\section*{Precursor utilisation in a plug-flow channel: two pulses, two unknowns}

A square pulse of HfCl$_4$ passes through a channel whose walls adsorb it. The utilisation $U$ is the fraction of the entering molecules that stays on the walls. From $U$ at two pulse lengths we shall infer the reaction probability and the density of adsorption sites. At each prompt, write down your answer before reading on.

\subsection*{The readings}

The channel has wall area $S=100$ cm$^2$ and temperature $T_g=550$ K, and the volume flow at channel conditions is $Q=1000$ cm$^3$/s. During a pulse of length $t$ the inlet partial pressure is $p_0=0.75$ Pa, so the ideal-gas density is $n_0=p_0/(k_BT_g)=98.8\ \mu\mathrm{m}^{-3}$. The molecular mass is $m=320.3$ amu.

The readings below were made up for this exercise and rounded; the parameters inferred from them belong to the model channel. Each $U_i$ carries an independent error of standard deviation $\sigma=0.002$. Reading 3 is kept back as a check.

\begin{center}
\begin{tabular}{ccc}
$i$ & $t_i$ (s) & $U_i$ \\ \hline
1 & 0.2 & 0.242 \\
2 & 4.0 & 0.078 \\
3 & 1.5 & 0.155
\end{tabular}
\end{center}

\subsection*{The forward model}

Take an isothermal channel of length $L$ and uniform cross-section, with a dilute precursor carried at constant speed $u$. The density $n(x,s)$ at position $x$ and time $s$ is uniform across the channel, and there is no axial diffusion. Each adsorbed molecule irreversibly fills one of $N$ sites per unit area, and by-products take no part. With a fraction $\theta$ of the sites filled, the adsorbed flux is $kn(1-\theta)$, which defines the rate velocity $k$. Every pulse meets an empty wall and a purged channel. With the channel volume $V=QL/u$, the balances are
\begin{equation}
\frac{\partial n}{\partial s}+u\frac{\partial n}{\partial x}=-\frac{S}{V}kn(1-\theta),
\qquad
N\frac{\partial\theta}{\partial s}=kn(1-\theta).
\end{equation}

\textbf{Predict.} Which choice of clock leaves a single derivative in the first equation?

Count time from the arrival of the pulse front at each position. Define
\begin{equation}
X=\frac{kS}{Q},\quad T=\frac{kn_0t}{N},\quad
\xi=\frac{Xx}{L},\quad \tau=\frac{kn_0}{N}\Bigl(s-\frac{x}{u}\Bigr),\quad c=\frac{n}{n_0}.
\end{equation}
The pulse then occupies $0<\tau<T$ at every position, and
\begin{equation}\label{eq:scaled}
\frac{\partial c}{\partial\xi}=-c(1-\theta),\qquad
\frac{\partial\theta}{\partial\tau}=c(1-\theta),
\end{equation}
with $c(0,\tau)=1$ and $\theta(\xi,0)=0$. Over an empty wall $c$ decays as $e^{-\xi}$, so we call the channel short when $X<1$.

\textbf{Predict.} How does the coverage depend on the local exposure $\phi=\int_0^\tau c\,d\tau'$?

The second of Eqs.~\eqref{eq:scaled} gives $\theta=1-e^{-\phi}$. Integrating the first over $\tau$ gives $\partial\phi/\partial\xi=-\theta$, with $\phi=\tau$ at the inlet. Hence $w=e^\phi-1$ obeys $\partial w/\partial\xi=-w$, and
\begin{equation}\label{eq:phi}
e^{\phi}-1=(e^\tau-1)e^{-\xi}.
\end{equation}
From $c=\partial\phi/\partial\tau$ and $\theta=1-e^{-\phi}$ follow
\begin{equation}\label{eq:fields}
c=\frac{e^\tau}{e^\tau+e^\xi-1},\qquad
\theta=\frac{e^\tau-1}{e^\tau+e^\xi-1}.
\end{equation}
The fraction of the pulse that escapes is $\phi(X,T)/T$, so
\begin{equation}\label{eq:U}
U=1-\frac{\ln\bigl(1+e^{T-X}-e^{-X}\bigr)}{T}.
\end{equation}
Integrating $\partial\phi/\partial\xi=-\theta$ along the channel gives the mean final coverage $\Theta=UT/X$.

\textbf{Predict.} Which unknown controls $U$ for a very short pulse, and which for a very long one?

As $T\to0$, $U\to1-e^{-X}$, which contains $k$ but not $N$. As $T\to\infty$, the wall fills and $UT\to X$, so $U$ approaches $NS/(Qn_0t)$, which contains $N$ but not $k$. In between, $U$ falls steadily, because it is the time average of $1-c$ at the outlet and $c$ rises with $\tau$.

\subsection*{The inversion}

Write $T_i=at_i$ with $a=kn_0/N$. Setting $\phi=(1-U_i)T_i$ at the outlet in Eq.~\eqref{eq:phi} turns each reading into a curve in the plane of $a$ and $X$:
\begin{equation}\label{eq:curve}
X_i(a)=\ln\frac{e^{at_i}-1}{e^{(1-U_i)at_i}-1}.
\end{equation}
Solving $X_1(a)=X_2(a)$ numerically gives $a=0.936$ s$^{-1}$ and $X=0.300$, so the channel is short. The two pulses have $T_1=0.187$ and $T_2=3.74$, and the wall parameters are
\begin{equation}\label{eq:kN}
k=\frac{XQ}{S}=3.00\ \mathrm{cm/s},\qquad
N=\frac{XQn_0}{Sa}=3.17\ \mathrm{nm}^{-2}.
\end{equation}
Take the gas at the wall to be Maxwellian, with impingement flux $n\bar v/4$ and mean speed $\bar v=\sqrt{8k_BT_g/(\pi m)}=191$ m/s. The reaction probability per impact on an empty wall is then $\beta=4k/\bar v=0.0630$\,\%.

For the third pulse, Eq.~\eqref{eq:U} predicts $U=0.1551$, within $\sigma$ of the reading. No pulse length gives a utilisation above $1-e^{-X}=0.259$. Pulse 2 reaches $\Theta=0.973$ while letting 92.2\,\% of the precursor escape.

\textbf{Predict.} Could the two curves cross a second time and give another pair $k,N$?

Compare their slopes. Let $c_e$ and $\theta_e$ be the values of Eqs.~\eqref{eq:fields} at $\xi=X$, $\tau=T$. Since $UT=T-\phi(X,T)$, the derivatives of $UT$ with respect to $X$ and $T$ are $\theta_e$ and $1-c_e$. Therefore
\begin{equation}\label{eq:dU}
dU=A\,(d\ln X-R\,d\ln T),\qquad
A=\frac{X\theta_e}{T},\qquad R=\frac{U-1+c_e}{A}.
\end{equation}
Along a curve of fixed $U_i$ and $t_i$, the slope $d\ln X/d\ln a$ is thus $R_i$. The product $X\theta_eR=T(U-1+c_e)$ vanishes at $T=0$, and its derivative with respect to $T$ is $Tc_e(1-c_e)=(1-e^{-X})\,T\,\partial\theta_e/\partial T$. It follows that
\begin{equation}
R=\frac{1-e^{-X}}{X}\,\frac{1}{\theta_e}\int_0^T\tau\,\frac{\partial\theta(X,\tau)}{\partial\tau}\,d\tau .
\end{equation}
Apart from the first factor, this is a mean of $\tau$ over $(0,T)$ with a positive weight. It starts at zero and increases strictly with $T$, and Eq.~\eqref{eq:dU} gives $R\to1$ as $T\to\infty$. At any crossing, then, $0<R_1<R_2<1$. The continuous difference $X_2-X_1$ passes upward through each of its zeros, so it cannot have two: the solution is unique.

How do the readings single out one pair $a$, $X$? The plot shows the curves $X_i(a)$ of Eq.~\eqref{eq:curve}, each at its fixed $t_i$ and $U_i$, on logarithmic axes, where their slopes are the $R_i$. The nearly flat curve of the short pulse all but fixes $X$, the steeper curve of the long pulse cuts it once, at $a=0.936$ s$^{-1}$ and $X=0.300$, and the curve of reading 3 passes almost through the same point.

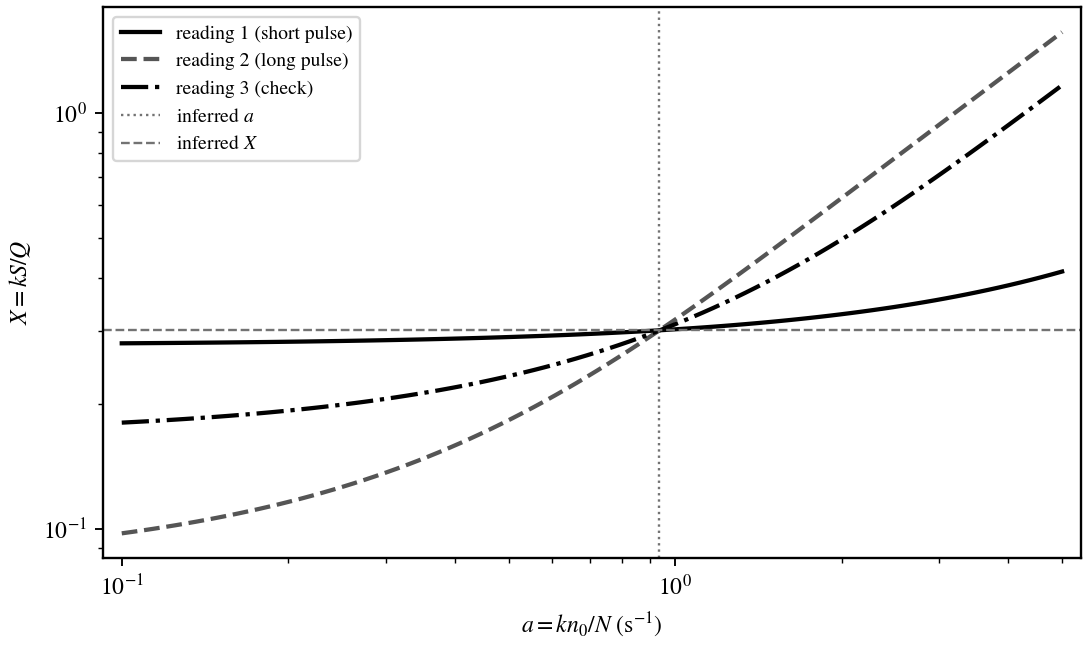

\subsection*{How the errors carry through}

Work to first order in the errors and take the pulse lengths as error-free. With $\epsilon_i=\delta U_i/A_i$, Eq.~\eqref{eq:dU} reads $\epsilon_i=\delta\ln X-R_i\,\delta\ln a$. Solve this pair of equations and use Eq.~\eqref{eq:kN} at fixed $Q$, $S$ and $n_0$:
\begin{equation}\label{eq:err}
\delta\ln k=\frac{R_2\epsilon_1-R_1\epsilon_2}{R_2-R_1},\qquad
\delta\ln N=\frac{(1-R_1)\epsilon_2-(1-R_2)\epsilon_1}{R_2-R_1}.
\end{equation}
Independent errors add in quadrature, so
\begin{equation}
\frac{\sigma_k}{k}=\frac{\sigma}{R_2-R_1}\sqrt{\frac{R_2^2}{A_1^2}+\frac{R_1^2}{A_2^2}},
\end{equation}
\begin{equation}\label{eq:sN}
\frac{\sigma_N}{N}=\frac{\sigma}{R_2-R_1}\sqrt{\frac{(1-R_2)^2}{A_1^2}+\frac{(1-R_1)^2}{A_2^2}}.
\end{equation}
Because $\partial\theta/\partial\tau<1$ at the outlet, $\theta_e<T$ and $A<X$. Each $\epsilon_i$ therefore has a standard deviation above $\sigma/X$, a bound that grows as the channel is shortened.

Here $A_1=0.212$, $A_2=0.0777$, $R_1=0.0796$ and $R_2=0.899$, giving $\sigma_k/k=1.1$\,\% and $\sigma_N/N=2.9$\,\%. Most of the variance of $k$ comes from the short pulse, and most of that of $N$ from the long one.

\textbf{Predict.} At the same $\sigma$, does lengthening the second pulse keep improving $N$?

It does not. As $T_2\to\infty$, $A_2$ falls as $X/T_2$, and Eq.~\eqref{eq:sN} grows without bound. It also diverges as $t_2\to t_1$, where $R_2-R_1$ vanishes. At the inferred parameters, a second pulse of 0.4 s would give $\sigma_N/N=16$\,\%, and one of 20 s would give 12\,\%. Both are worse than the pulse used.

\textbf{Predict.} Would the third reading expose a wrongly calibrated flow or inlet density?

No: $X$ and $a$ follow from the $U_i$ and $t_i$ alone, and so does the predicted third reading. Calibration errors enter through Eq.~\eqref{eq:kN}, adding $\delta\ln Q$ to $\delta\ln k$ and $\delta\ln Q+\delta\ln n_0$ to $\delta\ln N$ in Eqs.~\eqref{eq:err}. Let $Q$ and $n_0$ have independent relative standard deviations of 2\,\% and 4\,\%, with $S$, $T_g$ and $m$ error-free, so that $\beta$ has the same relative error as $k$. Adding all contributions in quadrature gives
\begin{equation}
\beta=(0.0630\pm0.0014)\,\%,\qquad
N=(3.17\pm0.17)\ \mathrm{nm}^{-2}.
\end{equation}